\section{Even and odd parts of Dirac operators}

\subsection*{Premises and conventions}

We consider a free particle of mass $m>0$ in the one-particle Dirac theory. Its state is a four-component wave function $\psi(\mathbf p)$ in the momentum representation, taken to be smooth, rapidly decreasing and normalised by $\int\psi^\dagger\psi\,d^3p=1$. The Hamiltonian is
\begin{equation}
H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2 ,
\label{eq:H}
\end{equation}
where the Hermitian $4\times4$ matrices $\alpha_k$ ($k=1,2,3$) and $\beta$ obey
\begin{equation}
\alpha_j\alpha_k+\alpha_k\alpha_j=2\delta_{jk},\qquad
\alpha_k\beta+\beta\alpha_k=0,\qquad \beta^2=1 .
\label{eq:clifford}
\end{equation}
The position operator is $x_k=i\hbar\,\partial/\partial p_k$. Heisenberg operators are $A(t)=e^{iHt/\hbar}Ae^{-iHt/\hbar}$, and an operator without a time argument is the one at $t=0$. The commutator is $[A,B]=AB-BA$; brackets around a single operator will denote its even part.

For any matrix function $M(\mathbf p)$ the product rule gives $[x_k,M]=i\hbar\,\partial M/\partial p_k$. The Heisenberg equation for the position is therefore
\begin{equation}
\frac{dx_k(t)}{dt}=\frac{i}{\hbar}\,[H,x_k(t)]=c\,\alpha_k(t),
\label{eq:velocity}
\end{equation}
which identifies $c\boldsymbol\alpha$ as the velocity operator. Since $\alpha_k^2=1$, each of its components has eigenvalues of magnitude $c$.

\subsection*{The sign operator and the decomposition}

When \eqref{eq:H} is squared, the cross terms cancel by \eqref{eq:clifford}, leaving
\begin{equation}
H^2=E^2,\qquad E=+\sqrt{c^2p^2+m^2c^4}.
\label{eq:E}
\end{equation}
Throughout, $E$ is this positive root. At each $\mathbf p$ it is a multiple of the unit matrix, so it commutes with every matrix function of $\mathbf p$. Because $E\ge mc^2>0$, we may define the sign operator
\begin{equation}
\Lambda=\frac{H}{E},\qquad \Lambda^\dagger=\Lambda,\qquad \Lambda^2=1,\qquad
H^{-1}=\frac{H}{E^2}=\frac{\Lambda}{E}.
\label{eq:Lambda}
\end{equation}
The operators $P_\pm=(1\pm\Lambda)/2$ are orthogonal projectors with $P_++P_-=1$ and $P_+P_-=0$. They split a state into its positive- and negative-energy parts $\psi_\pm=P_\pm\psi$, for which $H\psi_\pm=\pm E\psi_\pm$.

An operator is called \emph{even} if it commutes with $\Lambda$ and \emph{odd} if it anticommutes with $\Lambda$. An even operator thus preserves the sign of the energy, and an odd one reverses it. Suppose that $A=[A]+\{A\}$ with $[A]$ even and $\{A\}$ odd. Then $\Lambda A\Lambda=[A]-\{A\}$, and adding and subtracting the two equations gives
\begin{equation}
[A]=\tfrac12\,(A+\Lambda A\Lambda),\qquad
\{A\}=\tfrac12\,(A-\Lambda A\Lambda).
\label{eq:parts}
\end{equation}
The decomposition is therefore unique. It also exists: from $\Lambda^2=1$ we have $\Lambda(\Lambda A\Lambda)=A\Lambda$ and $(\Lambda A\Lambda)\Lambda=\Lambda A$, so the first expression in \eqref{eq:parts} commutes with $\Lambda$ and the second anticommutes with it. Both are Hermitian if $A$ is. Inserting $1=P_++P_-$ and $\Lambda=P_+-P_-$ puts them in block form,
\begin{equation}
[A]=P_+AP_++P_-AP_-,\qquad
\{A\}=P_+AP_-+P_-AP_+ .
\label{eq:blocks}
\end{equation}
In a state of definite energy sign, $\Lambda\psi=\pm\psi$, we have $\langle\Lambda A\Lambda\rangle=\langle A\rangle$, and hence
\begin{equation}
\langle A\rangle=\langle[A]\rangle,\qquad \langle\{A\}\rangle=0 .
\label{eq:definite}
\end{equation}

\subsection*{Even parts of $c\boldsymbol\alpha$ and $\beta$}

Let $A$ commute with $E$, as $\alpha_k$ and $\beta$ do. The factor $1/E$ in $\Lambda$ can then be moved through $A$, so that
\begin{equation}
[A]=\tfrac12\,(A\Lambda+\Lambda A)\Lambda=\tfrac12\,(AH+HA)\,H^{-1}.
\label{eq:lemma}
\end{equation}
By \eqref{eq:clifford}, each of the four Dirac matrices anticommutes with the other three and squares to one. The required anticommutators are therefore
\begin{equation}
\alpha_kH+H\alpha_k=2cp_k,\qquad \beta H+H\beta=2mc^2 ,
\label{eq:anti}
\end{equation}
and \eqref{eq:lemma} yields
\begin{equation}
[c\boldsymbol\alpha]=c^2\mathbf p\,H^{-1},\qquad [\beta]=mc^2H^{-1}.
\label{eq:even}
\end{equation}

To interpret these operators, define the group velocity and the Lorentz factor at momentum $\mathbf p$. Differentiating \eqref{eq:E}, and using $1-c^2p^2/E^2=m^2c^4/E^2$, we obtain
\begin{equation}
\mathbf v=\frac{\partial E}{\partial\mathbf p}=\frac{c^2\mathbf p}{E},\qquad
\gamma=\frac{1}{\sqrt{1-v^2/c^2}}=\frac{E}{mc^2}.
\label{eq:vgamma}
\end{equation}
On a positive-energy state $H^{-1}$ acts as $1/E$. Equations \eqref{eq:definite} and \eqref{eq:even} then give
\begin{equation}
\langle c\boldsymbol\alpha\rangle
=\Big\langle\frac{\partial E}{\partial\mathbf p}\Big\rangle,\qquad
\langle\beta\rangle=\Big\langle\frac1\gamma\Big\rangle ,
\label{eq:means}
\end{equation}
where the right-hand sides are averages over the momentum density $\psi^\dagger\psi$. No assumption about the width of the packet has been made. On a negative-energy state $H^{-1}$ acts as $-1/E$, and both right-hand sides change sign. In either case the mean velocity is smaller than $c$ in magnitude, because $v<c$ at every momentum.

\subsection*{Odd parts and their magnitudes}

Subtracting \eqref{eq:even} from the full operators leaves
\begin{equation}
\{\boldsymbol\alpha\}=\boldsymbol\alpha-c\,\mathbf p\,H^{-1},\qquad
\{\beta\}=\beta-mc^2H^{-1}.
\label{eq:odd}
\end{equation}
If $A$ commutes with $E$, so do both of its parts, since $\Lambda$ commutes with $E$. With $H=E\Lambda$, their behaviour under exchange with $\Lambda$ then carries over to $H$:
\begin{equation}
H\,[A]=[A]\,H,\qquad H\{A\}=-\{A\}H .
\label{eq:Hparts}
\end{equation}
In particular $\{\boldsymbol\alpha\}$ and $\{\beta\}$ anticommute with $H$, and hence with $H^{-1}$.

Let $\mathbf n$ be a fixed unit vector, let a subscript $n$ denote the component along it, and take $A=\alpha_n$ or $A=\beta$. In both cases $A^2=1$. By \eqref{eq:even}, $[A]$ is a scalar function of $\mathbf p$ times $H^{-1}$, so it anticommutes with $\{A\}$. The cross terms in $([A]+\{A\})^2$ cancel, and $[A]^2+\{A\}^2=1$. With $H^{-2}=E^{-2}$ this gives
\begin{equation}
\{\alpha_n\}^2=1-\frac{v_n^2}{c^2},\qquad
\{\beta\}^2=1-\frac1{\gamma^2}=\frac{v^2}{c^2}.
\label{eq:squares}
\end{equation}
At fixed $\mathbf p$ the eigenvalues of an odd matrix come in opposite pairs, because $\Lambda$ maps an eigenvector to one with the opposite eigenvalue. Thus $\{\alpha_n\}$ has eigenvalues $\pm1$ for $\mathbf n$ perpendicular to $\mathbf p$ and $\pm1/\gamma$ for $\mathbf n$ parallel to $\mathbf p$, while $\{\beta\}$ has eigenvalues $\pm v/c$.

Although the odd part has zero mean in a positive-energy state, it contributes to the variance. From \eqref{eq:means} and \eqref{eq:squares},
\begin{equation}
\langle(c\alpha_n)^2\rangle-\langle c\alpha_n\rangle^2
=\big(\langle v_n^2\rangle-\langle v_n\rangle^2\big)
+c^2\big\langle\{\alpha_n\}^2\big\rangle .
\label{eq:variance}
\end{equation}
The first term on the right is the spread of group velocities in the packet. The second raises the mean square of the velocity component from $\langle v_n^2\rangle$ to $c^2$, the value required by its eigenvalues.

\subsection*{Time dependence}

Since $\Lambda$ commutes with $H$, taking the even or odd part commutes with time evolution. For an operator that commutes with $E$, the first relation in \eqref{eq:Hparts} shows that $[A]$ is a constant of motion. The second gives $H^j\{A\}=\{A\}(-H)^j$ for every power $j$. Summing the exponential series at fixed $\mathbf p$, we find $e^{iHt/\hbar}\{A\}=\{A\}e^{-iHt/\hbar}$, and therefore
\begin{equation}
\{A\}(t)=\{A\}\,e^{-2iHt/\hbar}=e^{2iHt/\hbar}\,\{A\}.
\label{eq:oddt}
\end{equation}
The sign of the exponent thus depends on the side on which the exponential stands. For the velocity and for $\beta$ the result is
\begin{align}
c\boldsymbol\alpha(t)&=c^2\mathbf p\,H^{-1}+c\{\boldsymbol\alpha\}\,e^{-2iHt/\hbar},
\label{eq:alphat}\\
\beta(t)&=mc^2H^{-1}+\{\beta\}\,e^{-2iHt/\hbar}.
\label{eq:betat}
\end{align}

Now take a general state $\psi=\psi_++\psi_-$, with $A=\alpha_n$ or $\beta$. By \eqref{eq:blocks} the odd part connects $\psi_-$ with $\psi_+$, and on $\psi_-$ the factor $e^{-2iHt/\hbar}$ becomes $e^{2iEt/\hbar}$. The two off-diagonal terms are complex conjugates, so
\begin{equation}
\langle A(t)\rangle=\langle[A]\rangle
+2\,\mathrm{Re}\int e^{i\omega t}\,\psi_+^\dagger A\,\psi_-\,d^3p,
\qquad \omega=\frac{2E}{\hbar}.
\label{eq:interference}
\end{equation}
The oscillating term, called \emph{Zitterbewegung}, is an interference between the two energy signs at the same momentum, and $\hbar\omega$ is the separation of the levels $\pm E$. It vanishes if $\psi_+$ or $\psi_-$ is zero, or if the two do not overlap in momentum space. Let $w=\int\psi_-^\dagger\psi_-\,d^3p$ be the negative-energy weight. As $A^2=1$, the Cauchy--Schwarz inequality bounds the magnitude of the oscillating term by $2\sqrt{w(1-w)}$.

\subsection*{The position operator}

Inserting \eqref{eq:alphat} in \eqref{eq:velocity} and integrating from $0$ to $t$ gives
\begin{equation}
\mathbf x(t)=\mathbf x+c^2\mathbf p\,H^{-1}t
+\frac{i\hbar c}{2}\,\{\boldsymbol\alpha\}H^{-1}\big(e^{-2iHt/\hbar}-1\big).
\label{eq:xt}
\end{equation}
The last term can be identified with the change in the odd part of $\mathbf x$. The position does not commute with $E$, so we return to the definition \eqref{eq:parts}. We have $\Lambda x_k\Lambda=x_k+i\hbar\Lambda\,\partial\Lambda/\partial p_k$, where
\begin{equation}
\frac{\partial\Lambda}{\partial p_k}
=\frac{c\alpha_k}{E}-\frac{c^2p_kH}{E^3}
=\frac{c}{E}\,\{\alpha_k\}.
\label{eq:dLambda}
\end{equation}
Using $\Lambda/E=H^{-1}$ and then \eqref{eq:Hparts}, we obtain
\begin{equation}
\{\mathbf x\}=-\frac{i\hbar c}{2}\,H^{-1}\{\boldsymbol\alpha\}
=\frac{i\hbar c}{2}\,\{\boldsymbol\alpha\}H^{-1}.
\label{eq:xodd}
\end{equation}
Equation \eqref{eq:xt} therefore separates into a uniform motion and an oscillation,
\begin{equation}
[\mathbf x](t)=[\mathbf x]+c^2\mathbf p\,H^{-1}t,\qquad
\{\mathbf x\}(t)=\{\mathbf x\}\,e^{-2iHt/\hbar}.
\label{eq:xsplit}
\end{equation}
When a component of \eqref{eq:xodd} is squared, moving $H^{-1}$ through $\{\alpha_n\}$ produces a minus sign that cancels $i^2$. With \eqref{eq:squares},
\begin{equation}
\{x_n\}^2=\Big(\frac{\hbar c}{2E}\Big)^2\Big(1-\frac{v_n^2}{c^2}\Big).
\label{eq:xsquare}
\end{equation}
The eigenvalues of the odd displacement across and along the momentum thus have the magnitudes
\begin{equation}
\ell_\perp=\frac{\hbar c}{2E}=\frac{\hbar}{2\gamma mc},\qquad
\ell_\parallel=\frac{\ell_\perp}{\gamma}.
\label{eq:lengths}
\end{equation}

\subsection*{Illustration: an electron from a linear accelerator}

An electron leaves a linear accelerator with kinetic energy 6~MeV and moves along axis 3 through a field-free region. We take the limit of a packet narrow in momentum, at fixed $t$, so that averages of continuous functions of $\mathbf p$ reduce to their values at the central momentum. With $mc^2=0.5110$~MeV, the total energy is $E=6.511$~MeV, whence $cp=6.491$~MeV and $\gamma=12.74$. For a positive-energy state, \eqref{eq:means} and \eqref{eq:squares} give the following values.
\begin{center}
\begin{tabular}{ccc}
\hline
$A$ & mean $\langle A\rangle$ & eigenvalues of $\{A\}$\\
\hline
$\alpha_3$ & $0.99692$ & $\pm 0.0785$\\
$\alpha_1,\ \alpha_2$ & $0$ & $\pm1$\\
$\beta$ & $0.0785$ & $\pm 0.99692$\\
\hline
\end{tabular}
\end{center}
The odd parts oscillate with $\omega=1.98 \times 10^{22}\ \mathrm{s}^{-1}$, that is, with period $2\pi/\omega=3.18 \times 10^{-22}$~s. The lengths \eqref{eq:lengths} are $\ell_\perp=15.2$~fm and $\ell_\parallel=1.19$~fm.

The magnitudes $\ell_\perp$ and $\ell_\parallel$ of the odd displacement are plotted against the kinetic energy of the electron, on logarithmic axes. Well below $mc^2$ both approach $\hbar/2mc=193$~fm, while at higher energies they separate, $\ell_\perp$ falling as $1/\gamma$ and $\ell_\parallel$ as $1/\gamma^2$. At the marked energy of 6~MeV they already differ by the factor $\gamma=12.74$.

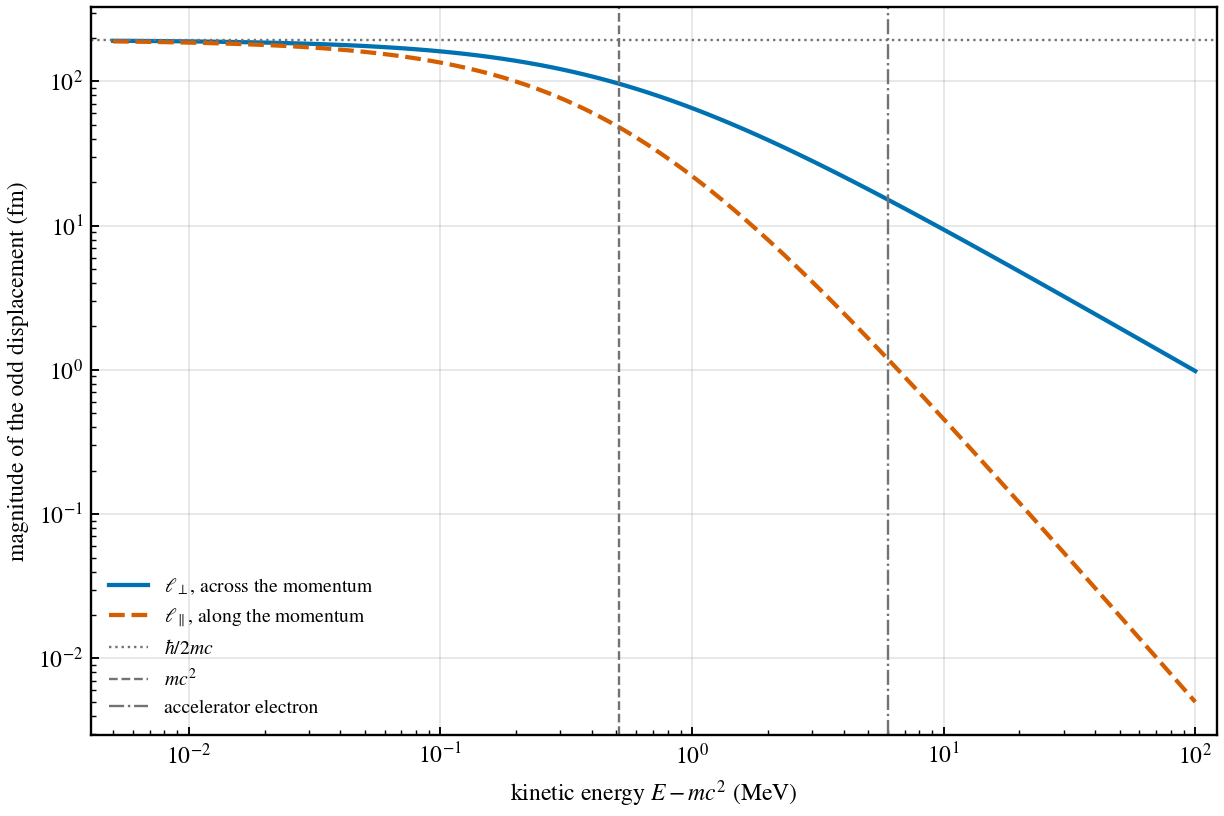

To make the oscillation appear in a mean value, consider a model state with the same momentum and an assumed negative-energy weight $w=0.01$. Let $u$ be a unit positive-energy spinor at the central momentum. There $p_1=0$, so $\alpha_1$ anticommutes with $H$ by \eqref{eq:anti}, and $\alpha_1u$ is a unit spinor of negative energy. Choose the spinor $\sqrt{1-w}\,u+\sqrt w\,\alpha_1u$. Since $u^\dagger\alpha_1^2u=1$, equation \eqref{eq:interference} and its time integral give
\begin{align}
\langle c\alpha_1(t)\rangle&=2c\sqrt{w(1-w)}\,\cos\omega t,\\
\langle x_1(t)-x_1\rangle&=2\ell_\perp\sqrt{w(1-w)}\,\sin\omega t .
\end{align}
This state attains the Cauchy--Schwarz bound. Its mean transverse velocity oscillates with amplitude $0.199\,c$ and its mean transverse position with amplitude $3.02$~fm, while the even part of the velocity carries it along the axis at $(1-2w)v=0.9770\,c$. For $w=0$ both amplitudes vanish, and the mean position of the electron advances uniformly at $v=0.99692\,c$.